# Effective film diffusivity across a hot-wafer boundary layer

## Problem

A dilute reactant A diffuses through a carrier gas to a flat, hot wafer. The gas film has thickness $\delta$, and its temperature rises linearly from $T_{\mathrm b}$ at the bulk edge to $T_{\mathrm s}$ at the wafer. The product of total molar concentration $c$ and diffusivity $D$ follows $cD=aT^s$, with constants $a>0$ and $s$.

(a) Find the constant $(cD)_{\mathrm{eff}}$ with which the isothermal film law gives the correct flux.

(b) Find the mole-fraction profile.

(c) Compare $(cD)_{\mathrm{eff}}$ with the value of $cD$ at the mean film temperature for $s>0$.

(d) Evaluate the flux for SiH₄ in N₂ between 300 K and 900 K.

## Premises and conventions

The coordinate $z$ runs from the bulk edge, $z=0$, to the wafer, $z=\delta$. The molar flux $N$ of A is positive towards the wafer. The roman subscripts b and s mark the bulk edge and the wafer surface; the italic $s$ is the exponent. The mole fraction of A is $x$, with $x(0)=x_{\mathrm b}$ and $x(\delta)=x_{\mathrm s}$.

1. The film is planar and steady, and A does not react in the gas phase.
2. A is dilute, so $D$ does not depend on composition.
3. Stefan flow and thermal diffusion are neglected. The flux is then given by Fick's law in its mole-fraction form,
$$N=-cD\,\frac{dx}{dz}.$$
4. The temperature is $T(z)=T_{\mathrm b}+(T_{\mathrm s}-T_{\mathrm b})\,z/\delta$, with $T_{\mathrm s}>T_{\mathrm b}>0$.
5. The pressure $p$ is uniform and the gas is ideal, so $c=p/(RT)$.

If $D$ varies as $T^m$ at fixed pressure, premise 5 gives $cD\propto T^{m-1}$. The exponent is therefore $s=m-1$.

## Solution to (a)

**Step 1: the flux is constant.** In a steady planar film without gas-phase reaction, the balance of A over a slice $dz$ reads $dN/dz=0$. Thus $N$ has the same value at every $z$.

**Step 2: the isothermal reference.** If $cD$ has a constant value $K$, Fick's law gives a constant slope $dx/dz=-N/K$. Integration across the film yields
$$N=K\,\frac{x_{\mathrm b}-x_{\mathrm s}}{\delta}.$$
The effective value $(cD)_{\mathrm{eff}}$ is defined as the $K$ that reproduces the flux of the non-isothermal film for the same $\delta$, $x_{\mathrm b}$ and $x_{\mathrm s}$.

**Step 3: integrate with variable $cD$.** Divide Fick's law by $cD=aT^s$ and integrate from $0$ to $\delta$. Since $N$ is constant, it leaves the integral:
$$x_{\mathrm b}-x_{\mathrm s}=N\int_0^\delta\frac{dz}{a\,T(z)^s}.$$
Comparison with Step 2 gives
$$\frac{1}{(cD)_{\mathrm{eff}}}=\frac1\delta\int_0^\delta\frac{dz}{a\,T(z)^s}.$$
The effective value is the harmonic mean of $cD$ over the film thickness: the slices act as diffusion resistances in series.

**Step 4: change the variable to temperature.** The linear profile gives $dz=\delta\,dT/(T_{\mathrm s}-T_{\mathrm b})$. Hence, for $s\neq1$,
$$\frac{1}{(cD)_{\mathrm{eff}}}=\frac{1}{a(T_{\mathrm s}-T_{\mathrm b})}\int_{T_{\mathrm b}}^{T_{\mathrm s}}T^{-s}\,dT
=\frac{T_{\mathrm s}^{1-s}-T_{\mathrm b}^{1-s}}{a(1-s)(T_{\mathrm s}-T_{\mathrm b})}.$$
The integrand is positive, so the right-hand side is positive and can be inverted:
$$\boxed{(cD)_{\mathrm{eff}}=\frac{a(1-s)(T_{\mathrm s}-T_{\mathrm b})}{T_{\mathrm s}^{1-s}-T_{\mathrm b}^{1-s}}\qquad(s\neq1)}$$
The film law is
$$N=(cD)_{\mathrm{eff}}\,\frac{x_{\mathrm b}-x_{\mathrm s}}{\delta}.$$

**Step 5: the case $s=1$.** The integral of $T^{-1}$ is a logarithm, so
$$(cD)_{\mathrm{eff}}=\frac{a(T_{\mathrm s}-T_{\mathrm b})}{\ln(T_{\mathrm s}/T_{\mathrm b})}\qquad(s=1).$$
This is also the limit of the boxed expression as $s\to1$, because $(T_{\mathrm s}^{1-s}-T_{\mathrm b}^{1-s})/(1-s)\to\ln(T_{\mathrm s}/T_{\mathrm b})$.

**Step 6: a form for calculation.** Let $r=T_{\mathrm s}/T_{\mathrm b}$ and $(cD)_{\mathrm b}=aT_{\mathrm b}^s$. Taking the powers of $T_{\mathrm b}$ out of the boxed result leaves $aT_{\mathrm b}/T_{\mathrm b}^{1-s}=aT_{\mathrm b}^s$, and therefore
$$(cD)_{\mathrm{eff}}=(cD)_{\mathrm b}\,\frac{(1-s)(r-1)}{r^{1-s}-1}.$$

The driving force is the difference in mole fraction. The molar concentration of A is $c_{\mathrm A}=xp/(RT)$. With $x_{\mathrm b}=x_{\mathrm s}>0$ the flux vanishes, although $c_{\mathrm A}$ differs between the two sides. The difference in $c_{\mathrm A}$ therefore cannot replace $x_{\mathrm b}-x_{\mathrm s}$ in this film law.

## Solution to (b)

Integrate Fick's law from the bulk edge to an arbitrary position $z$, where the temperature is $T$. For $s\neq1$,
$$x_{\mathrm b}-x(z)=\frac{N\delta}{a(T_{\mathrm s}-T_{\mathrm b})}\,\frac{T^{1-s}-T_{\mathrm b}^{1-s}}{1-s}.$$
Divide this by the same expression at $T=T_{\mathrm s}$, where the left-hand side is $x_{\mathrm b}-x_{\mathrm s}$. The flux and the common factors cancel:
$$x(z)=x_{\mathrm b}-(x_{\mathrm b}-x_{\mathrm s})\,\frac{T(z)^{1-s}-T_{\mathrm b}^{1-s}}{T_{\mathrm s}^{1-s}-T_{\mathrm b}^{1-s}}.$$
At $T=T_{\mathrm b}$ the fraction is 0, and at $T=T_{\mathrm s}$ it is 1, so both boundary values are met.

The slope has magnitude $|N|/(aT^s)$. For $s>0$ and $N\neq0$ it is largest at the cold edge and smallest at the wafer. The ratio of these two slopes is $r^s$.

## Solution to (c)

Let $T_{\mathrm m}=(T_{\mathrm b}+T_{\mathrm s})/2$, which is the thickness average of the linear temperature profile. For $s>0$ the function $T^{-s}$ is strictly convex, because its second derivative $s(s+1)T^{-s-2}$ is positive. Since $T$ varies across the film, Jensen's inequality gives
$$\frac1\delta\int_0^\delta T(z)^{-s}\,dz>T_{\mathrm m}^{-s}.$$
Division by $a$ and inversion give
$$(cD)_{\mathrm{eff}}<aT_{\mathrm m}^s.$$
Evaluating $cD$ at the mean temperature therefore overestimates the magnitude of any nonzero flux.

The temperature at which the local $cD$ equals the effective value follows from $aT_*^s=(cD)_{\mathrm{eff}}$:
$$T_*=T_{\mathrm b}\left[\frac{(cD)_{\mathrm{eff}}}{(cD)_{\mathrm b}}\right]^{1/s}.$$
Because $aT^s$ increases with $T$ for $s>0$, the inequality above implies $T_*<T_{\mathrm m}$.

## Solution to (d)

The model film contains dilute SiH₄ in N₂. The given conditions are:

- pressure $p$: 10 torr;
- bulk-edge temperature $T_{\mathrm b}$: 300 K;
- wafer temperature $T_{\mathrm s}$: 900 K;
- SiH₄ mole fractions: 0.01 at the bulk edge and 0.002 at the wafer.

The assumed model parameters are:

- diffusivity $D_{\mathrm b}$ at $T_{\mathrm b}$ and $p$: 12 cm²/s;
- temperature exponent $m$ of the diffusivity at fixed pressure: 1.75;
- film thickness $\delta$: 5 mm.

**Exponent and reference value.** From $s=m-1$, the exponent is 0.75. The ideal-gas law gives $c_{\mathrm b}=p/(RT_{\mathrm b})$, which is 0.534 mol/m³. The product $(cD)_{\mathrm b}=c_{\mathrm b}D_{\mathrm b}$ is 6.41 × 10⁻⁴ mol/(m s).

**Effective value.** The temperature ratio $r$ is 3.0. The factor multiplying $(cD)_{\mathrm b}$ in Step 6 is 1.582, so $(cD)_{\mathrm{eff}}$ is 0.00101 mol/(m s). Referred to the bulk concentration, the effective film diffusivity $(cD)_{\mathrm{eff}}/c_{\mathrm b}$ is 19.0 cm²/s.

**Flux.** The film law gives
$$N=(cD)_{\mathrm{eff}}\,\frac{x_{\mathrm b}-x_{\mathrm s}}{\delta},$$
with the value **0.00162 mol/(m² s)** towards the wafer.

**Comparison with the mean temperature.** The equivalent temperature $T_*$ is 553 K, below the mean temperature of 600 K. Using $cD$ at the mean temperature would overestimate the model flux by 6.3 percent. Using the bulk-edge value $(cD)_{\mathrm b}$ would underestimate it by 37 percent.

The plot below shows the effective value and these two estimates, each divided by $(cD)_{\mathrm b}$, against the wafer temperature, with $T_{\mathrm b}$ fixed at 300 K and $s$ at 0.75. The effective value lies between the two estimates, and its distance from both grows as the wafer gets hotter.

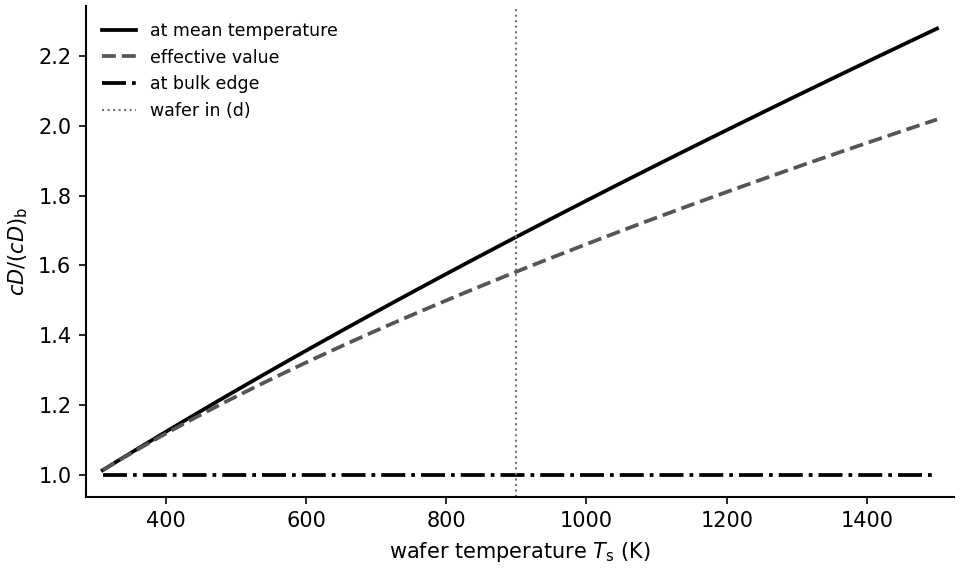

**Profile.** Halfway through the film the mole fraction is 0.00521, compared with 0.00600 for an isothermal film with the same boundary values. The lower value follows from the steeper slope on the cold side.